**Why does gate-switching drift follow N^n, and why count cycles instead of hours?**

I am working through an exercise on a planar SiC MOSFET at 25 °C whose threshold voltage drifts under gate switching, with a power-law exponent n = 0.3. The model says that the switching edges activate independent defects, and that the per-cycle activation rates p are spread as p^(−1−n). Where does the power law come from, and what is its prefactor? Why should the number of cycles matter and not the elapsed time?

The exercise supplies a made-up reading: a drift of 10 mV after 10⁸ cycles. I have to decide whether the drift stays below 200 mV during 5 × 10⁷ s of switching, once at 20 kHz and once at 100 kHz.

---

**Answer**

The drift is ΔV(N) = C Γ(1−n) N^n / n. The five problems below build this up and then settle your two cases.

Conventions and premises:

• A cycle is one full gate period, with one rising and one falling edge. N counts cycles.
• Activation happens at the edges alone, and an activated defect stays activated.
• Every cycle has the same gate levels, edge shapes and temperature.
• Each activated defect adds a fixed positive shift to the threshold voltage, and the shifts add up.
• ΔV means the expected drift, averaged over the random activations.

**Problem 1. One defect**

A defect that is still inactive survives one cycle with probability e^(−p). Here p ≥ 0 is its rate per cycle, a pure number. What is the probability that it has been activated after N cycles?

*Solution.* The cycles act independently, so the survival probabilities multiply:

e^(−p) · e^(−p) · … (N factors) = e^(−pN).

The activation probability is therefore

P(N) = 1 − e^(−pN).

Note the difference between a rate and a probability. The chance of activation in a single cycle is q = 1 − e^(−p), which stays below 1 for every finite p. The rate p itself may take any value from 0 to ∞, and this is the range used in the next integral.

**Problem 2. Many defects with spread-out rates**

Let g(p) dp be the total threshold shift, in volts, that the defects with rates between p and p + dp produce once all of them are activated. Take

g(p) = C p^(−1−n), 0 < n < 1,

where C is in volts. Find the drift after N cycles.

*Solution.* Each slice of the distribution contributes its full shift times its activation probability:

ΔV(N) = ∫₀^∞ C p^(−1−n) [1 − e^(−pN)] dp.

First check that this is finite. For small p the bracket approaches pN, so the integrand behaves as p^(−n), which is integrable at 0 because n < 1. For large p the bracket approaches 1, so the integrand behaves as p^(−1−n), which is integrable at ∞ because n > 0. Both limits on n are needed.

Now write the bracket as an integral over a running cycle count M, treated as a continuous variable:

1 − e^(−pN) = ∫₀^N p e^(−pM) dM.

All factors are positive, so the order of integration may be exchanged (Tonelli's theorem):

ΔV(N) = C ∫₀^N dM ∫₀^∞ p^(−n) e^(−pM) dp.

In the inner integral, substitute u = pM. It becomes

M^(n−1) ∫₀^∞ u^(−n) e^(−u) du = Γ(1−n) M^(n−1).

This is the drift added per cycle, apart from the factor C. It falls as M grows, because the defects with high rates are used up first. The outer integral gives ∫₀^N M^(n−1) dM = N^n / n, and so

**ΔV(N) = C Γ(1−n) N^n / n.**

The exponent of the drift is set by the exponent of the distribution. Doubling the cycle count multiplies the drift by 2^n, whatever the value of C.

**Problem 3. Cycles or seconds?**

(a) A device is switched for N₁ cycles at one frequency, rests, and is then switched for N₂ cycles at another frequency. The rate p of each defect is the same at both frequencies. What is the drift?

(b) Suppose instead that the defects are activated by elapsed time, with rates k per second and a shift density B k^(−1−n), regardless of the edges. How could you tell the two models apart?

*Solution.* (a) The survival probability of a defect is

e^(−pN₁) · e^(−pN₂) = e^(−p(N₁+N₂)).

The rest period contributes a factor of 1, since nothing is activated between edges. Neither the frequencies nor the pause appear, so the drift is ΔV(N₁ + N₂). At a constant frequency f without pauses, N = f t and

ΔV = C Γ(1−n) (f t)^n / n.

Time enters through the number of cycles it contains. This is what "fixed by cycle count" means, and it rests on the premise that p does not depend on f.

Add the counts here, not the drifts. With x = N₁/(N₁+N₂) between 0 and 1, we have x^n > x and (1−x)^n > 1−x, so x^n + (1−x)^n > 1. The sum of two separately calculated drifts is therefore larger than the true drift.

(b) The integral is the one from Problem 2, with k in place of p and t in place of N:

ΔV = B Γ(1−n) t^n / n.

At a single fixed frequency, both models give a drift proportional to t^n. The exponent alone therefore does not distinguish them. Two frequencies do:

• Compared at equal time, the cycle model gives a drift ratio of (f₂/f₁)^n, and the time model gives 1.
• Compared at equal cycle count, the cycle model gives 1, and the time model gives (f₁/f₂)^n.

For your two frequencies and n = 0.3, the cycle model predicts a ratio of 1.62 at equal time.

**Problem 4. A finite set of defects**

The pure power law for g(p) has an infinite total shift, because it piles up defects at p → 0. Cut the distribution off, so that the rates run from p₁ to p₂. When does the N^n law survive?

*Solution.* The cut removes two pieces from the integral of Problem 2.

Below p₁, use 1 − e^(−pN) < pN. The missing drift is less than

∫₀^p₁ C N p^(−n) dp = C N p₁^(1−n) / (1−n).

Above p₂, use 1 − e^(−pN) < 1. The missing drift is less than

∫ from p₂ to ∞ of C p^(−1−n) dp = C p₂^(−n) / n.

Divide both by ΔV(N) from Problem 2, and use (1−n) Γ(1−n) = Γ(2−n). The missing fraction is less than

d(N) = n (p₁N)^(1−n) / Γ(2−n) + (p₂N)^(−n) / Γ(1−n).

Both terms are small when p₁N ≪ 1 ≪ p₂N. In words: the fastest defects have been activated, and the slowest have hardly been touched.

Outside this window the behaviour changes:

• For p₂N ≪ 1, every bracket is close to pN. The drift is then linear in N, with the value C N [p₂^(1−n) − p₁^(1−n)] / (1−n).
• For p₁N ≫ 1, every bracket is close to 1. The drift then saturates at C [p₁^(−n) − p₂^(−n)] / n.

**Problem 5. The planar SiC MOSFET**

Apply the law to your device: n = 0.3 at 25 °C, with the made-up reading of 10 mV after 10⁸ cycles. Find C, the drift after 5 × 10⁷ s at 20 kHz and at 100 kHz, and the time at which each device reaches 200 mV. Then check the answer for a finite set of defects with assumed cut-offs p₁ = 10⁻¹⁸ and p₂ = 1.

*Solution.* Solve the law for C, with N₀ = 10⁸ and V₀ = 10 mV:

C = n V₀ / [Γ(1−n) N₀^n] = 9.20 × 10⁻⁶ V.

For the projection C cancels, and what remains is

ΔV(N) = V₀ (N/N₀)^n.

The count is N = f t. To reach a limit V_L, invert the law:

N_L = N₀ (V_L/V₀)^(1/n) = 2.17 × 10¹² cycles.

The time to the limit is N_L / f. The results are:

At 20 kHz
• cycles in 5 × 10⁷ s: 1.00 × 10¹²
• drift: 158 mV
• time to reach 200 mV: 1.09 × 10⁸ s

At 100 kHz
• cycles in 5 × 10⁷ s: 5.00 × 10¹²
• drift: 257 mV
• time to reach 200 mV: 2.17 × 10⁷ s

The slower device stays below the limit for the required time, and the faster one crosses it. Both cross at the same cycle count. The drifts at equal time differ by the factor (f₂/f₁)^n, while the times to the limit differ by the full factor f₂/f₁ = 5.

The 100 kHz curve crosses the 200 mV limit before the required time of 5 × 10⁷ s, and the 20 kHz curve crosses it only afterwards. Both curves show the pure power law ΔV = V₀ (f t/N₀)^n against switching time, with n = 0.3, V₀ = 10 mV and N₀ = 10⁸ held fixed.

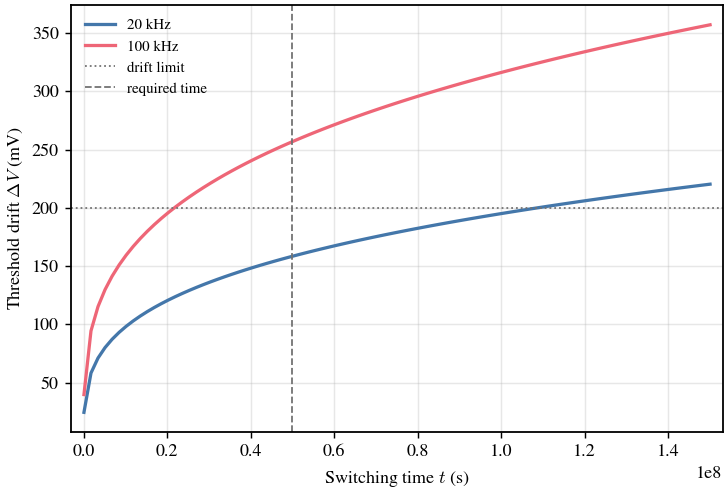

The inversion also shows how strongly the limit acts on life. Since N_L grows as V_L^(1/n), a limit twice as high allows 10.1 times as many cycles.

Now the cut-offs. Let the reading V₀ be the drift of the finite set. Its projected drift is then the pure power-law value times

(1 − δ) / (1 − δ₀),

where δ and δ₀ are the missing fractions at N and at N₀. Each lies between 0 and the bound d from Problem 4, so the factor lies between 1 − d(N) and 1 / [1 − d(N₀)]. For the faster device these bounds are 0.99982 and 1.00308. Integrating numerically over the finite range gives a factor of 1.00289, which lies between them.

For the slower device, even the upper bound on the factor leaves the drift below 200 mV. For the faster device, even the lower bound leaves it above. The finite set therefore gives the same verdict: **the device passes at 20 kHz and fails at 100 kHz.**

These figures belong to the model with your made-up reading. They hold for switching at 25 °C throughout, with the same gate levels and edges as in the reading, and with rates p that do not depend on frequency.